# Logarithmic capillary limit of a disc vapour chamber

## Result

A flat, horizontal, sealed disc chamber of radius $b$ takes in heat over a central disc of radius $a<b$. Liquid evaporates uniformly over $r<a$, and vapour condenses uniformly over $r<b$. The liquid pressure drop from edge to centre is

$$\Delta p_l=\frac{\mu_l Q}{2\pi\rho_l h_{fg}Kw}\,\ln\frac{b}{a},$$

and the capillary limit on the heat rate is

$$Q_{\max}=\frac{4\pi\sigma\rho_l h_{fg}Kw}{\mu_l r_{\rm eff}\ln(b/a)} .$$

**Symbols.** $Q$: heat rate carried as latent heat. $h_{fg}$: latent heat per mass. $\mu_l,\rho_l$: liquid viscosity and density. $\sigma$: surface tension. $K,w$: permeability and thickness of the wick. $r_{\rm eff}$: effective pore radius, defined so that the largest capillary pressure is $2\sigma/r_{\rm eff}$; the contact angle is contained in it.

## Common premises

1. The state is steady, and the liquid properties are constant.
2. The liquid moves radially in one saturated wick sheet, with its pressure $p$ uniform across the thickness.
3. Condensate enters this sheet at the radius where it condenses, without pressure loss on the way.
4. Darcy's law holds: $\mathbf u=-(K/\mu_l)\nabla p$, where $\mathbf u$ is the volume flow per total wick cross-section.
5. The vapour pressure $p_v$ is uniform. Gravity and vapour shear on the liquid are left out of the model.
6. The meniscus is flat where the liquid pressure is highest, so $p=p_v$ there.

Evaporated and condensed mass per area and time are

$$e=\frac{Q}{\pi a^2h_{fg}}\ (r<a),\qquad c=\frac{Q}{\pi b^2h_{fg}}\ (r<b).$$

Both integrate to $Q/h_{fg}$. A convenient pressure unit is

$$C=\frac{\mu_l Q}{2\pi\rho_l h_{fg}Kw}.$$

## Route 1: mass balance and radial integration

**Step 1: flow.** Let $\dot m(r)$ be the inward liquid mass flow through the circle of radius $r$. It supplies the evaporation inside the circle, less the condensation inside it:

$$\dot m(r)=\int_0^r(e-c)\,2\pi r'\,dr' .$$

Under the evaporator, $r\le a$,

$$\dot m=\frac{Q}{h_{fg}}\left(\frac{r^2}{a^2}-\frac{r^2}{b^2}\right).$$

Outside it, $a\le r\le b$,

$$\dot m=\frac{Q}{h_{fg}}\left(1-\frac{r^2}{b^2}\right).$$

The two agree at $r=a$, and $\dot m(b)=0$, as the sealed edge requires.

**Step 2: gradient.** The flow crosses the area $2\pi rw$. The inward velocity is $\dot m/(2\pi rw\rho_l)$, and by Darcy's law it equals $(K/\mu_l)\,dp/dr$. Hence

$$\frac{dp}{dr}=\frac{\mu_l\,\dot m(r)}{2\pi\rho_l Kw\,r}.$$

Since $\dot m>0$ for $0<r<b$, the pressure rises monotonically from centre to edge.

**Step 3: drop under the evaporator.**

$$p(a)-p(0)=C\int_0^a\left(\frac1{a^2}-\frac1{b^2}\right)r\,dr=\frac C2\left(1-\frac{a^2}{b^2}\right).$$

**Step 4: drop outside it.**

$$p(b)-p(a)=C\int_a^b\left(\frac1r-\frac r{b^2}\right)dr=C\left[\ln\frac ba-\frac12\left(1-\frac{a^2}{b^2}\right)\right].$$

**Step 5: sum.** The algebraic terms cancel:

$$\Delta p_l=p(b)-p(0)=C\ln\frac ba .$$

**Step 6: limit.** The highest liquid pressure is at the edge, so premise 6 gives $p(b)=p_v$. The largest pressure difference across the meniscus is then at the centre and equals $\Delta p_l$. The wick can hold at most $2\sigma/r_{\rm eff}$:

$$\frac{\mu_l Q_{\max}}{2\pi\rho_l h_{fg}Kw}\ln\frac ba=\frac{2\sigma}{r_{\rm eff}} .$$

Solving for $Q_{\max}$ gives the stated limit.

## Route 2: superposition of point sinks

**Step 1: field equation.** Mass balance on an area element of the sheet reads $\nabla\cdot(\rho_l w\mathbf u)=c-e$. With Darcy's law,

$$\nabla^2p=\frac{\mu_l}{\rho_lKw}(e-c).$$

This is linear in the sources, so fields of separate sinks and sources add.

**Step 2: one sink.** In an unbounded sheet, let mass leave at rate $M$ at one point. At distance $s$ the flow $M$ crosses the area $2\pi sw$, so $dp/ds=\mu_lM/(2\pi\rho_lKw\,s)$ and

$$p=\frac{\mu_lM}{2\pi\rho_lKw}\ln\frac sb+\text{const}.$$

A source has $M<0$.

**Step 3: a ring of sinks.** Spread the sink evenly over a ring of radius $r$ and observe at distance $R$ from the ring's centre. The mean of the logarithm is needed:

$$\frac1{2\pi}\int_0^{2\pi}\ln\frac{\sqrt{R^2+r^2-2Rr\cos\theta}}{b}\,d\theta=\ln\frac{\max(R,r)}{b}.$$

Proof: take the larger radius out of the root and call the ratio of smaller to larger $t<1$. What remains is

$$\ln|1-te^{i\theta}|=-\sum_{n\ge1}\frac{t^n\cos n\theta}{n},$$

and each term averages to zero. The single ring $r=R$ has zero weight in the integrals over $r$ below.

**Step 4: both discs.** A uniform disc of radius $a$ has the fraction $2r\,dr/a^2$ of its strength between $r$ and $r+dr$. Evaporation is a set of sinks and condensation a set of sources, each of total strength $Q/h_{fg}$. With the additive constant set to zero,

$$p(R)=C\left[\int_0^a\frac{2r}{a^2}\ln\frac{\max(R,r)}b\,dr-\int_0^b\frac{2r}{b^2}\ln\frac{\max(R,r)}b\,dr\right].$$

For $R\le a$ this gives

$$p(R)=C\left[-\ln\frac ba+\frac{R^2}2\left(\frac1{a^2}-\frac1{b^2}\right)\right],$$

and for $a\le R\le b$

$$p(R)=C\left[\ln\frac Rb+\frac12-\frac{R^2}{2b^2}\right].$$

**Step 5: the edge.** The slope of the second form is $C(1/R-R/b^2)$, which vanishes at $R=b$. No liquid crosses the edge, so the field of the unbounded sheet also solves the problem of the sealed disc.

It is the solution up to a constant. The difference $d$ of two solutions has $\nabla^2d=0$ and zero normal slope at the edge. Green's identity then gives $\int|\nabla d|^2dA=0$, so $d$ is constant.

**Step 6: drop and limit.** At the edge $p(b)=0$. At the centre the mean logarithms are

$$\left\langle\ln\frac rb\right\rangle_e=-\ln\frac ba-\frac12,\qquad \left\langle\ln\frac rb\right\rangle_c=-\frac12 .$$

The halves cancel in their difference, so $p(0)=-C\ln(b/a)$ and

$$\Delta p_l=C\ln\frac ba .$$

Both slopes in Step 4 are positive for $0<R<b$, so the edge has the highest liquid pressure and the centre the lowest. With $p(b)=p_v$ after a shift of the constant, the condition $\Delta p_l=2\sigma/r_{\rm eff}$ again yields

$$Q_{\max}=\frac{4\pi\sigma\rho_l h_{fg}Kw}{\mu_l r_{\rm eff}\ln(b/a)} .$$

## Model chamber over a processor

The chamber radius is 45 mm, and the processor is treated as a disc of radius 10 mm. The working liquid is a model of water with assumed properties, and the wick data are assumed too.

| Assumed parameter | Value |
|---|---|
| $\sigma$ | 0.065 N/m |
| $\rho_l$ | 980 kg/m³ |
| $h_{fg}$ | 2300 kJ/kg |
| $\mu_l$ | 4 × 10⁻⁴ Pa s |
| $K$ | 2 × 10⁻¹¹ m² |
| $w$ | 0.3 mm |
| $r_{\rm eff}$ | 0.04 mm |

- Logarithm: $\ln(b/a)=$ 1.50.
- Capillary pressure available: 3250 Pa.
- Limit: $Q_{\max}=$ 459 W, a mean flux of 146 W/cm² over the processor.
- Liquid drop at the limit: 1030 Pa under the evaporator and 2220 Pa outside it.

These are results of the model chamber, since they rest on the assumed parameters.

## Other condensation patterns

Route 2 gives, for any rotationally symmetric condensation pattern within $r\le b$,

$$p(b)-p(0)=C\left[\left\langle\ln\frac rb\right\rangle_c-\left\langle\ln\frac rb\right\rangle_e\right].$$

Keep the uniform evaporator and move the condensation.

**Annulus $a<r<b$, uniform.** The condenser mean is

$$\left\langle\ln\frac rb\right\rangle_c=-\frac12+\frac{a^2}{b^2-a^2}\ln\frac ba,$$

so the drop is $C\,\dfrac{b^2}{b^2-a^2}\ln\dfrac ba$.

**Rim $r=b$.** The condenser mean is zero, so the drop is $C\left[\ln(b/a)+\tfrac12\right]$.

In both cases the flow is inward throughout $0<r<b$, so the centre remains the point of lowest liquid pressure. Equating each drop to $2\sigma/r_{\rm eff}$ gives the limits of the model chamber:

| Condensation | Drop divided by $C$ | Limit in W |
|---|---|---|
| whole disc | 1.50 | 459 |
| annulus outside the processor | 1.58 | 436 |
| rim | 2.00 | 345 |

Condensation above the evaporator raises the limit relative to the annulus, because that condensate enters the wick inside $r<a$ and does not have to cross the region outside.

Condensation over the whole disc gives a higher limit than condensation on the annulus, and the rim gives the lowest, at every processor radius $a$ plotted. The chamber radius is held at 45 mm, and the liquid and wick data are those of the model chamber. For a small processor the annulus curve nearly coincides with that of the whole disc, while for a large one it lies closer to that of the rim.

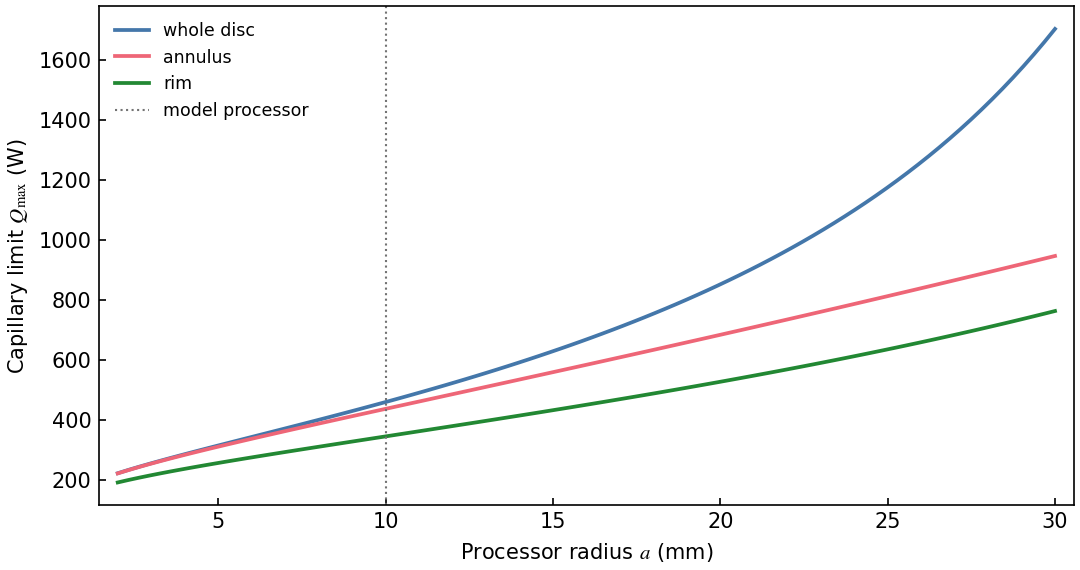

## What each route assumes

Both routes use premises 1 to 6 and the two uniform flux distributions. They differ in what else they need.

| | Route 1 | Route 2 |
|---|---|---|
| Symmetry | the flow is radial from the start | sinks may lie anywhere; symmetry enters with the ring average |
| Wick | $K$ and $w$ may depend on $r$ until the integrals are evaluated | $Kw$ is the same everywhere, as the logarithmic field of a sink requires |
| Sealed edge | $\dot m(b)=0$ follows from equal total evaporation and condensation | zero edge slope is verified from the field, then uniqueness is used |
| Linearity | the gradient is found at each radius from the total flow there | fields of separate sinks are added |

**Graded wick.** Route 1 keeps its form when $K$ and $w$ vary with radius:

$$\Delta p_l=\frac{\mu_l}{2\pi\rho_l}\int_0^b\frac{\dot m(r)}{K(r)\,w(r)\,r}\,dr .$$

The cancellation in Step 5 used constant $Kw$, so the pure logarithm belongs to that premise.

**Off-centre evaporator.** Let the evaporator disc be centred at $\mathbf x_0\neq0$ and lie inside the chamber. The sum of Route 2 outside the chamber becomes $C\left(\ln|\mathbf x-\mathbf x_0|-\ln|\mathbf x|\right)$, which is not constant. Its normal slope at the edge does not vanish everywhere, so a further harmonic field must be added to seal the edge. The stated limit therefore belongs to the centred evaporator.